Ions above a removal threshold after charge exchange in a sheath

Consider a plasma-based atomic layer etching process in whose removal step ions cross a sheath and strike a chemically modified surface layer. The model here removes material only when an ion arrives with kinetic energy above a threshold E. A charge exchange on the way replaces a fast ion by a slow one, and the task is to find the fraction of arriving ions that still exceed E. Cover the text below each "Predict" until you have an answer.

Conventions and premises
• The coordinate x runs from the sheath edge, x = 0, to the surface, x = s. The potential is φ(0) = 0 and φ(s) = −V, with V > 0. The potential drop is U(x) = −φ(x).
• Ions carry one charge e and have mass M. They enter at x = 0 with zero kinetic energy.
• The sheath is steady and one-dimensional, holds no electrons, and has zero field at x = 0.
• In a charge exchange the ion becomes a neutral, and a new ion starts at rest at the same place. The mean free path L for this event is constant.
• There are no other collisions and no ionisation in the sheath. Fast neutrals are not counted.

PROBLEM 1. The potential

Find U(x) for ions that cross without collisions at current density J, and relate s to V and J.

Solution. Energy conservation gives Mv²/2 = eU, so v = √(2eU/M). The current is the same at every x, so the charge density is J/v. Poisson's equation becomes

U″ = J / [ε₀ √(2eU/M)].

Predict: which factor turns both sides into derivatives that can be integrated at once?

Multiply by U′. With U = 0 and U′ = 0 at the edge, integration gives

(U′)²/2 = (2J/ε₀) √(M/2e) U^(1/2).

Take the positive root, divide by U^(1/4) and integrate again, with U > 0 inside the sheath:

(4/3) U^(3/4) = 2 (J/ε₀)^(1/2) (M/2e)^(1/4) x.

Thus U^(3/4) is proportional to x. Setting U(s) = V fixes the constant:

U(x) = V (x/s)^(4/3),   (1)

J = (4/9) ε₀ √(2e/M) V^(3/2) / s².   (2)

These are the Child-law relations. From here on, profile (1) and width (2) are held fixed as premises, also when charge exchange takes place. The change that slow new ions make to the space charge is thereby left out.

PROBLEM 2. From birthplace to arrival energy

An ion is created at rest at x = b and then reaches the surface without another charge exchange. What is its arrival energy? Which birthplaces give more than E, for 0 < E < eV?

Predict: does an ion born halfway across the sheath gain less than half of eV, half of it, or more?

Solution. The ion gains the potential energy that remains between b and s:

E_arr(b) = e[V − U(b)] = eV [1 − (b/s)^(4/3)].   (3)

For b = s/2 this is 0.603 eV, where eV denotes the full energy e times V. The answer is more than half, because the field of profile (1) grows towards the surface.

Equation (3) falls steadily as b increases. The birthplace that gives exactly E follows by solving for b:

x_E = s (1 − E/(eV))^(3/4).   (4)

An ion born at b < x_E arrives above E, and an ion born at b > x_E arrives below E. An ion that has had no charge exchange started at rest at the edge, so it arrives with the full energy eV.

PROBLEM 3. Crossing a distance without charge exchange

Find the probability that an ion covers a distance d without a charge exchange.

Solution. Cut d into N equal slices. A constant mean free path means that the chance of an event in a thin slice is d/(NL), independent of the ion's energy and of its past. The chance of passing all N slices is

[1 − d/(NL)]^N.

Predict: what does this become as N grows without limit?

The limit is the exponential

P(d) = exp(−d/L).   (5)

The ion's speed does not appear, because L was taken as constant. A newborn slow ion and a fast ion therefore have the same chance of crossing the same distance.

PROBLEM 4. The fraction above threshold

Combine (4) and (5) into the fraction F(E) of arriving ions with energy above E.

Solution. Follow the positive charge instead of a particular atom. At each charge exchange one ion disappears and one appears at the same place, so the charge continues towards the surface. Every charge that enters at x = 0 therefore arrives at x = s, carried by some ion.

Predict: if a charge has changed carriers five times, which of the five events sets the arrival energy?

The last one does, since each new ion starts at rest and keeps no memory of the energy of its predecessor. The arriving ion exceeds E if its last birthplace lies before x_E, or if it was never exchanged. Both cases amount to one condition: no charge exchange occurs between x_E and s. An event exactly at x_E has probability zero.

The distance to be crossed is d = s − x_E, and (5) gives

F(E) = exp{ −(s/L) [1 − (1 − E/(eV))^(3/4)] },  0 < E < eV.   (6)

Check the two ends. As E → 0 the bracket vanishes and F → 1, so all ions count. As E → eV from below the bracket tends to 1 and F → exp(−s/L), which is the fraction that crosses the whole sheath without an event.

PROBLEM 5. A second count, by birthplaces

Recover (6) by adding up the last birthplaces, and find the energy distribution of the arriving ions.

Solution. Every charge passes every x, so the expected number of charge exchanges between x and x + dx is dx/L per charge. Such an event is the last one if the new ion then crosses s − x freely. The distribution of last birthplaces is therefore

w(x) = (1/L) exp[−(s − x)/L].

Predict: what must be added to ∫₀ˢ w(x) dx to make the total equal to 1?

The integral is 1 − exp(−s/L). The missing part, exp(−s/L), belongs to the ions that were never exchanged. The fraction above E contains this part and all births before x_E:

F(E) = exp(−s/L) + ∫₀^(x_E) w(x) dx = exp[−(s − x_E)/L].

This is (6) again. For the energy distribution write u = E/(eV). The density below eV is −dF/dE:

f(E) = [3s/(4L eV)] (1 − u)^(−1/4) F(E).   (7)

In addition, a group of weight exp(−s/L) arrives with energy eV. The density (7) grows without bound as u → 1, yet its integral from 0 to eV is finite and equals 1 − exp(−s/L).

PROBLEM 6. Field shape and pressure

(a) Compare (6) with a uniform field of the same V, s and L.
(b) Find how F changes when the gas pressure p doubles at fixed V, J and gas temperature T.
(c) Find the pressure at which F has a required value F₀.

Predict for (a): which field leaves more ions above the threshold?

Solution. (a) In a uniform field U = Vx/s, and an ion born at b arrives with eV(1 − b/s). The limiting birthplace is s(1 − u), and the argument of Problem 4 gives

F_uniform = exp(−su/L).   (8)

For 0 < u < 1 the number 1 − u lies between 0 and 1, so (1 − u)^(3/4) > 1 − u. Hence 1 − (1 − u)^(3/4) < u, and the Child profile leaves the larger fraction above E. Its limiting birthplace lies closer to the surface, which shortens the stretch that must be free of events.

(b) Let the gas be ideal, with its atoms at rest and with a constant charge-exchange cross section σ. Then

L = 1/(nσ) = k_B T/(pσ).   (9)

Predict: does doubling p halve F?

By (2), fixed V and J keep s fixed. Doubling p halves L and doubles the exponent in (6), so F is replaced by F². It is squared, not halved.

(c) Insert (9) in (6), set F = F₀ and take the logarithm:

p₀ = k_B T ln(1/F₀) / { σs [1 − (1 − u)^(3/4)] }.   (10)

PROBLEM 7. Xe⁺ ions in xenon process gas

Xe⁺ ions cross a sheath of 40 V in xenon at 10 mTorr and strike a model surface. The ion mass is 131.29 amu. The assumed parameters are:
• gas temperature T = 300 K
• charge-exchange cross section σ = 60 Å²
• ion current density J = 0.2 A/m²
• removal threshold of the modified layer E = 20 eV (electronvolts)
• removal threshold of the unmodified material below it: 50 eV (electronvolts)

Find the fraction of ions able to remove the modified layer, and the pressure at which this fraction would be 0.9.

Solution.

Step 1, sheath width. Solving (2) for s gives

s = [(4/9) ε₀ √(2e/M) V^(3/2) / J]^(1/2) = 2.46 mm.

Step 2, mean free path. The gas density is n = p/(k_B T) = 3.22 × 10²⁰ m⁻³, and (9) gives L = 5.18 mm. The ratio s/L = 0.474 is the mean number of charge exchanges per arriving charge.

Step 3, limiting birthplace. Here u = E/(eV) = 0.500, and (4) gives x_E = 1.46 mm. The final stretch that must be free of events is s − x_E = 0.996 mm long.

Predict: will the fraction above threshold be larger or smaller than the fraction that crosses the whole sheath without an event?

Step 4, fraction. Equation (6) gives

F = exp[−(s − x_E)/L] = 0.825.

The fraction without any event is exp(−s/L) = 0.622, which is smaller. The difference, 0.203, consists of ions that were born inside the sheath but early enough to pass the threshold. Counting every exchanged ion as lost would leave them out.

Step 5, field shape. A uniform field with the same s, V and L would give 0.789 by (8), below the value for the Child profile, as Problem 6 requires.

The plot below shows F against the threshold E for both field shapes, with V = 40 V, s = 2.46 mm and L = 5.18 mm held fixed. Both curves fall from 1 to the fraction without any event, exp(−s/L), and between these ends the Child profile leaves more ions above the threshold. Its curve drops most steeply as E approaches eV.

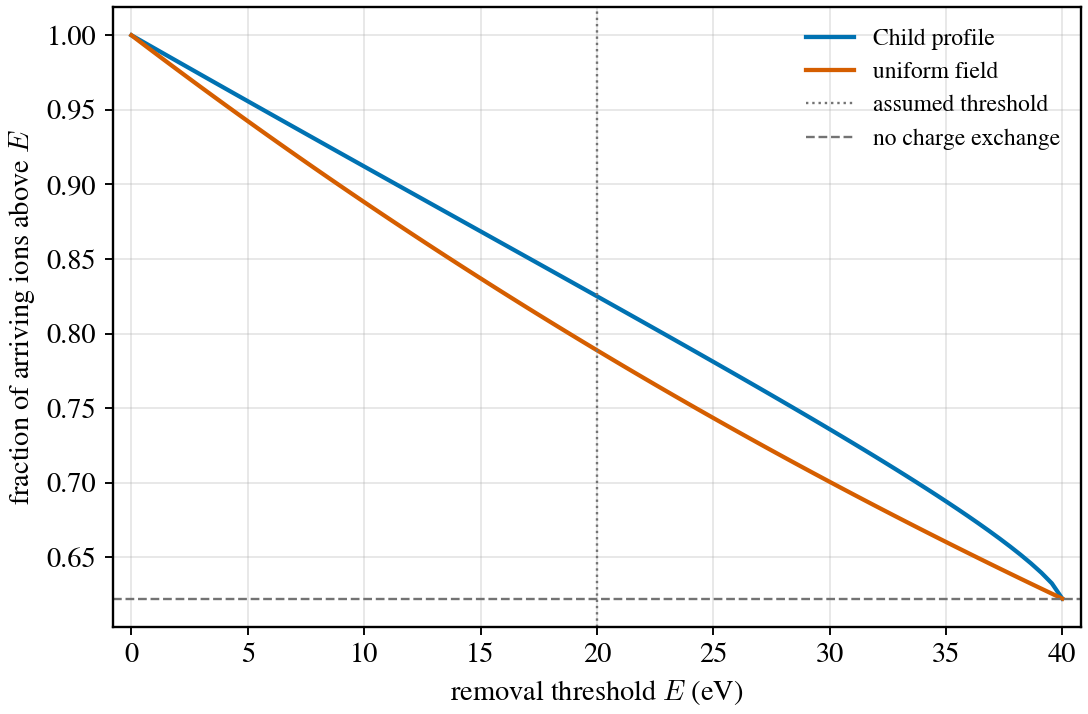

Step 6, pressure. At twice the pressure, with V, J and T unchanged, the fraction would be F² = 0.681. For a required fraction of 0.9, equation (10) gives p₀ = 5.48 mTorr, which is below the pressure of the setting.

Step 7, selectivity. No ion in the model arrives with more than the full sheath energy of 40 electronvolts. This lies below the assumed threshold of the unmodified material, so the ions remove none of it. Charge exchange lowers the share of ions that remove the modified layer to F, and it leaves this upper energy limit in place.

The values of s, L, F and p₀ belong to the model with the assumed parameters listed above.